The Jackson kernel of the kernel polynomial method

PROBLEM

A density of states is reconstructed from its first N Chebyshev moments, each multiplied by a damping factor g_n.

(a) Find the conditions on the g_n under which every reconstructed density is normalised and non-negative.
(b) Find the factors that give the narrowest kernel under these conditions.
(c) Find the mean, the variance and the large-N shape of the peak into which these factors turn a δ function.
(d) Apply the result to a simple cubic band with Anderson disorder.

PREMISES AND CONVENTIONS

P1. The Hamiltonian H is Hermitian, and its spectrum lies between E_c − b and E_c + b. The scaled energy is x = (E − E_c)/b. The density of states ρ(x) is non-negative, has unit integral and may contain δ peaks. The density per unit energy is ρ(x)/b. Integrals over x and y run from −1 to 1.

P2. The Chebyshev polynomials are defined by T_n(cos θ) = cos nθ. The substitution x = cos θ turns the orthogonality of the cosines into

∫ T_m(x) T_n(x) dx/(π√(1 − x²)) = 1 for m = n = 0, 1/2 for m = n > 0, 0 for m ≠ n.

The moments μ_n = ∫ ρ(x) T_n(x) dx are known for n = 0, …, N − 1, with N ≥ 3. By P1, μ₀ = 1.

P3. The reconstructed density is

ρ_N(x) = [g₀μ₀ + 2 Σ(n=1..N−1) g_n μ_n T_n(x)]/(π√(1 − x²)),   (1)

with real factors g_n that do not depend on ρ. Setting all g_n = 1 gives the plain truncated Chebyshev series.

P4. The kernel K(x, y) is the reconstruction of the peak δ(x − y). Its squared width Q is defined as the mean square displacement from y, averaged over y = cos ψ with ψ uniform between 0 and π:

Q = (1/π) ∫(0..π) dψ ∫ (x − y)² K(x, y) dx.   (2)

"Minimal width" means minimal Q.

SOLUTION

Part (a). Normalisation and positivity

Step 1. The kernel.

The peak δ(x − y) has the moments T_n(y). By (1),

K(x, y) = [g₀ + 2 Σ(n=1..N−1) g_n T_n(x) T_n(y)]/(π√(1 − x²)).   (3)

Inserting the definition of μ_n into (1) gives ρ_N(x) = ∫ K(x, y) ρ(y) dy. Every reconstructed density is therefore a superposition of kernels with non-negative weights.

Step 2. Normalisation.

Multiply (3) by T_m(x) and integrate. By P2 one term survives:

∫ T_m(x) K(x, y) dx = g_m T_m(y),   m = 0, …, N − 1.   (4)

For m = 0 this says that the kernel has the area g₀ at every y. Normalisation of ρ_N is thus equivalent to g₀ = 1.

Step 3. Positivity.

Put x = cos θ and y = cos ψ, with both angles between 0 and π, and define the even, 2π-periodic function

J(θ) = [g₀ + 2 Σ(n=1..N−1) g_n cos nθ]/(2π).   (5)

Since 2 cos nθ cos nψ = cos n(θ − ψ) + cos n(θ + ψ), equation (3) becomes

K(x, y) = [J(θ − ψ) + J(θ + ψ)]/sin θ.   (6)

If J ≥ 0, then K ≥ 0, and ρ_N ≥ 0 for every ρ by Step 1. Conversely, P1 admits a δ peak at y = 1, whose reconstruction is 2J(θ)/sin θ. This is non-negative for 0 < θ < π precisely when J is. Evenness and continuity extend the condition to all θ. Positivity for every ρ is therefore equivalent to J ≥ 0.

The plain truncation violates this condition. With all g_n = 1 the geometric sum gives 2πJ = sin[(N − 1/2)θ]/sin(θ/2), which is negative at θ = 3π/(2N − 1).

Step 4. Parametrising the admissible factors.

By the Fejér–Riesz theorem, a non-negative cosine polynomial with real coefficients and of degree at most N − 1 is the squared modulus of a polynomial in exp(iθ), of degree at most N − 1 and with real coefficients a_ν:

2πJ(θ) = |Σ(ν=0..N−1) a_ν exp(iνθ)|².   (7)

Conversely, every real vector a gives a non-negative J. Multiplying out (7) and comparing the coefficient of exp(inθ) with that in (5) gives

g_n = Σ(ν=0..N−1−n) a_ν a_(ν+n).   (8)

In particular g₀ = Σ a_ν². The normalised positive kernels are those whose factors have the form (8) with a real unit vector a.

Part (b). The narrowest kernel

Step 5. The width in terms of the factors.

Use x = T₁(x) and x² = [1 + T₂(x)]/2 in (4), with g₀ = 1:

∫ x K dx = g₁y,   ∫ x² K dx = [1 + g₂(2y² − 1)]/2.   (9)

Hence

∫ (x − y)² K dx = [1 + g₂(2y² − 1)]/2 − 2g₁y² + y².

The average over ψ in (2) replaces y² by 1/2. The term in g₂ drops out, and

Q = 1/2 − g₁ + 1/2 = 1 − g₁.   (10)

Minimising the width means maximising g₁.

Step 6. The eigenvalue problem.

By (8), g₁ = Σ a_ν a_(ν+1) = aᵀMa. Here M is the symmetric N × N matrix with 1/2 on the two diagonals next to the main one and zeros elsewhere. By the Rayleigh–Ritz principle, the maximum of aᵀMa over unit vectors is the largest eigenvalue λ of M, attained at its eigenvector. The eigenvalue equation reads

[a_(ν−1) + a_(ν+1)]/2 = λ a_ν,   with a_(−1) = a_N = 0.

Define

φ = π/(N + 1).

The trial vector a_ν ∝ sin[(ν + 1)kφ] vanishes at ν = −1 and at ν = N for integer k. The identity sin(u − v) + sin(u + v) = 2 sin u cos v shows that it solves the equation with λ = cos kφ. The values k = 1, …, N give N distinct eigenvalues, so the spectrum is complete. The largest belongs to k = 1 and is non-degenerate. The optimal a is therefore unique up to a sign, which cancels in (8).

For the norm, note that the sum of cos 2jφ over j = 0, …, N vanishes, being the real part of the sum of all (N + 1)th roots of unity. With sin² jφ = (1 − cos 2jφ)/2, the sum of sin² jφ over the same range is (N + 1)/2. Thus

a_ν = √(2/(N + 1)) sin[(ν + 1)φ],   Q_min = 1 − cos φ.   (11)

Step 7. The damping factors.

Insert (11) into (8), put j = ν + 1, and turn the product of sines into a difference of cosines:

g_n = [2/(N + 1)] Σ(j=1..N−n) sin jφ sin (j + n)φ
    = [(N − n) cos nφ − Σ(j=1..N−n) cos (2j + n)φ]/(N + 1).

The remaining sum telescopes, because

2 sin φ cos (2j + n)φ = sin (2j + n + 1)φ − sin (2j + n − 1)φ.

The right sides add up to sin (2N − n + 1)φ − sin (n + 1)φ. Since (2N − n + 1)φ = 2π − (n + 1)φ, this equals −2 sin (n + 1)φ. Therefore

Σ(j=1..N−n) cos (2j + n)φ = −[sin (n + 1)φ]/sin φ = −cos nφ − sin nφ cot φ.

Substituting gives the factors of the Jackson kernel:

g_n = [(N − n + 1) cos(πn/(N + 1)) + sin(πn/(N + 1)) cot(π/(N + 1))]/(N + 1),   (12)

for n = 0, …, N − 1. Setting n = 0 returns g₀ = 1. Setting n = 1 gives g₁ = (N cos φ + cos φ)/(N + 1) = cos φ, in agreement with (10) and (11). For n = 2, the identities cos 2φ = 1 − 2 sin²φ and sin 2φ cot φ = 2 − 2 sin²φ give

g₂ = 1 − [2N/(N + 1)] sin²φ.   (13)

Part (c). The broadened δ peak

Step 8. Mean and variance.

By (9), the peak that represents δ(x − y) has the mean y cos φ. Its variance is

σ² = [1 + g₂(2y² − 1)]/2 − g₁²y² = (1 − g₂)/2 + (g₂ − g₁²)y².

From (13), (1 − g₂)/2 = N sin²φ/(N + 1) and g₂ − g₁² = −(N − 1) sin²φ/(N + 1). Hence, for every N ≥ 3 and every y in the interval,

σ² = sin²φ [N − (N − 1)y²]/(N + 1).   (14)

For |y| < 1, write the square bracket as (N − 1)(1 − y²) + 1. Then

σ²/[(π/N)²(1 − y²)] = (N sin φ/π)² [N − 1 + 1/(1 − y²)]/(N + 1).

The first factor tends to 1 as N grows. The second tends to 1 if N(1 − y²) grows without bound as well. Therefore

σ ≈ (π/N)√(1 − y²)   for N(1 − y²) ≫ 1.   (15)

This condition defines "away from the edges". At the edges y = ±1, equation (14) gives instead σ = sin φ/√(N + 1), which approaches π/N^(3/2). The shift of the mean, −y(1 − cos φ), is of order 1/N², so its ratio to σ tends to zero in both cases.

Step 9. Closed form of J.

By (7) and (11), J = |S|²/[π(N + 1)], where

S = Σ(j=1..N) sin jφ exp(ijθ).

Multiply S by 2 cos φ and use 2 cos φ sin jφ = sin (j + 1)φ + sin (j − 1)φ. Shift the index in each of the two sums. With sin (N + 1)φ = 0 and sin Nφ = sin φ, the result is

2 cos φ · S = 2 cos θ · S − sin φ [1 + exp(i(N + 1)θ)].

Solve for S and use |1 + exp(iu)|² = 4 cos²(u/2):

J(θ) = sin²φ cos²[(N + 1)θ/2]/[π(N + 1)(cos θ − cos φ)²].   (16)

At θ = ±φ the value follows by continuity.

Step 10. The limiting line shape.

Put θ = φs in (16) and let N → ∞ at fixed s. Then (N + 1)θ/2 = πs/2, and cos φs − cos φ = φ²(1 − s²)/2 + O(φ⁴). With N + 1 = π/φ,

φ J(φs) → L(s) = 4 cos²(πs/2)/[π²(1 − s²)²].   (17)

A second form of L follows from (5). At fixed q = nφ, and because cot φ/(N + 1) → 1/π, the factors (12) tend to

G(q) = (1 − q/π) cos q + (sin q)/π,   0 ≤ q ≤ π.

Set G = 0 for q > π. The series for φJ(φs) is a Riemann sum of step φ, which converges uniformly for bounded s:

L(s) = (1/π) ∫(0..∞) G(q) cos qs dq.   (18)

By (17), both L and s²L are integrable. Fourier inversion of (18) shows that the integral of L(s) cos qs over all s equals G(q). The area of L is thus G(0) = 1. Since G′(q) = −(1 − q/π) sin q, its variance is −G″(0) = 1.

Now fix y with |y| < 1, and write x = y + σ₀s with σ₀ = φ√(1 − y²) = φ sin ψ. Expanding the cosine about ψ gives θ − ψ = −φs + O(φ²), and sin θ → sin ψ. In the second term of (6) the argument tends to 2ψ, and cos 2ψ ≠ 1. By (16) this term is O(1/N³). The first term gives L, which is even, so

σ₀ K(y + σ₀s, y) → L(s).   (19)

Every interior peak therefore tends to the same shape, stretched by σ₀. The ratio of σ₀ to the width (15) is N/(N + 1), which tends to 1.

Step 11. Comparison with a Gaussian.

The Gaussian of the same area and variance is

γ(s) = exp(−s²/2)/√(2π) = (1/π) ∫(0..∞) exp(−q²/2) cos qs dq.

The two shapes take these values:

s | L(s) | γ(s)
0 | 0.4053 | 0.3989
1 | 0.2500 | 0.2420
2 | 0.0450 | 0.0540
3 | 0 | 0.0044

Subtract the integral for γ from (18) and use |cos qs| ≤ 1. For all s,

|L(s) − γ(s)| ≤ D = (1/π) ∫(0..∞) |G(q) − exp(−q²/2)| dq.

Quadrature gives D = 0.0164, which is 4.1 % of the height of the Gaussian. In this sense the peak is nearly Gaussian. It does not become a Gaussian as N → ∞: by (17), L vanishes at s = ±3, ±5, …, and its tails have an envelope proportional to 1/s⁴.

Result of (a) to (c). Under P1 to P4, the unique normalised positive kernel of minimal width has the factors (12). It turns δ(x − y) into a peak with the variance (14). For large N and away from the edges, this peak is nearly Gaussian with the standard deviation (π/N)√(1 − y²). In energy units the width is (πb/N)√(1 − y²).

Part (d). Numerical illustration

Step 12. The model.

Take an infinite simple cubic lattice with one orbital per site and H = A + V. The hopping operator A has the element −t between nearest neighbours. The operator V is diagonal, with independent site energies distributed uniformly between −W/2 and W/2. The assumed model parameters are t = 0.5 eV and W = 6 eV, and all numbers below belong to this model.

Each site has six neighbours, so ‖A‖ ≤ 6t. Also ‖V‖ ≤ W/2. Premise P1 is thus met with E_c = 0 and b = 6t + W/2 = 6 eV. The density to be reconstructed is the disorder average of ⟨0|δ(E − H)|0⟩, where |0⟩ is the orbital on one site. Take N = 8, which requires the power moments m_k, the averages of ⟨0|Hᵏ|0⟩, up to k = 7.

Step 13. The moments.

Expand (A + V)ᵏ into products of A and V. Each product is a sum over closed walks, with a site energy inserted at every V. A closed walk on this lattice has an even number of hops. A term averages to zero if the energy of some site occurs to an odd power. All odd moments therefore vanish. The even moments of a site energy are v_k = (W/2)ᵏ/(k + 1).

A closed walk of 2k hops has i, j and l hops in each sense along the three axes, with i + j + l = k. The number of such walks is w_(2k) = Σ (2k)!/(i! j! l!)². This gives w₂ = 6, w₄ = 90 and w₆ = 1860.

The disorder distribution is translation invariant, so cyclic shifts of a product have the same average. In fourth order the mixed products are four shifts of V²A², each giving w₂t²v₂, and two of VAVA, giving zero.

In sixth order with two factors V, there are six shifts of V²A⁴, each giving w₄t⁴v₂, and six of VAVA³, giving zero. There are also three shifts of VA²VA². In these both V must act on the same site, so each gives w₂²t⁴v₂.

In sixth order with four factors V, there are six shifts of V⁴A², each giving w₂t²v₄, six of V³AVA, giving zero, and three of V²AV²A, each giving w₂t²v₂². Adding the pure powers of A and V,

m₂ = w₂t² + v₂ = 4.50 eV²,
m₄ = w₄t⁴ + 4w₂t²v₂ + v₄ = 39.8 eV⁴,
m₆ = w₆t⁶ + (6w₄ + 3w₂²)t⁴v₂ + w₂t²(6v₄ + 3v₂²) + v₆ = 441 eV⁶.

The explicit forms of T₂, T₄ and T₆ give

μ₂ = 2m₂/b² − 1,
μ₄ = 8m₄/b⁴ − 8m₂/b² + 1,
μ₆ = 32m₆/b⁶ − 48m₄/b⁴ + 18m₂/b² − 1.

The moments and their factors (12) are:

n | μ_n | g_n
2 | -0.7500 | 0.7920
4 | 0.2458 | 0.3971
6 | 0.0775 | 0.0977

Step 14. The reconstructed density.

Equation (1), divided by b, gives the density per site and per eV. It is even in E.

E (eV) | plain truncation (1/eV) | Jackson kernel (1/eV)
0 | 0.1505 | 0.1256
1.5 | 0.1406 | 0.1174
3 | 0.1016 | 0.0926
4.5 | 0.0224 | 0.0527
5.4 | -0.0224 | 0.0249

The plain truncation is negative at 5.4 eV. The Jackson density is positive there, as Step 3 requires, and it is broadened. By (14), a level at the band centre acquires the width bσ = 1.93 eV. By (9), the second moment rises from m₂ to b²(1 + g₂μ₂)/2 = 7.31 eV².

The plot below shows both reconstructions for N = 8, t = 0.5 eV and W = 6 eV, stopping just short of E = ±b, where the factor 1/√(1 − x²) in (1) diverges. The plain truncation dips below zero near both ends of the interval. The Jackson density stays positive throughout, at the price of a lower centre and more weight in the flanks.

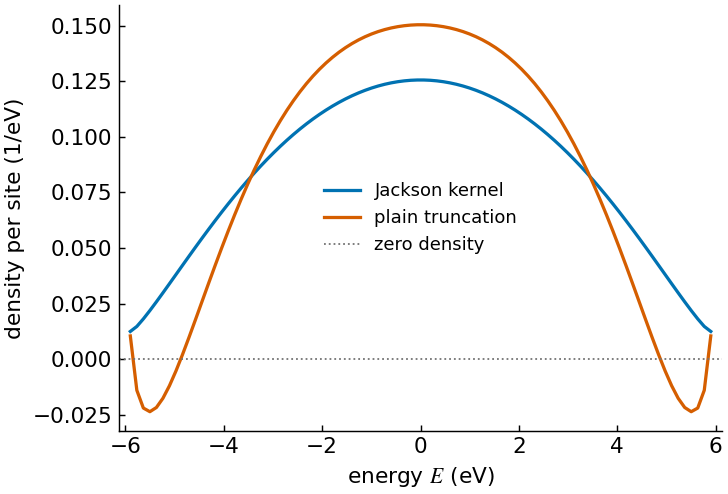

Step 15. Resolution with more moments.

The width does not depend on the values of the moments, so it follows for any N from b and y = E/b. For N = 1024 in the same band:

E (eV) | bσ from (14) (meV) | (πb/N)√(1 − y²) (meV)
0 | 18.38 | 18.41
1.5 | 17.80 | 17.82
3 | 15.92 | 15.94
4.5 | 12.17 | 12.18
5.4 | 8.03 | 8.02

At all five energies the form (15) agrees with (14) to within one per cent. At the edge E = b, where the condition of (15) is not met, (14) gives 0.574 meV, and the edge form πb/N^(3/2) gives 0.575 meV.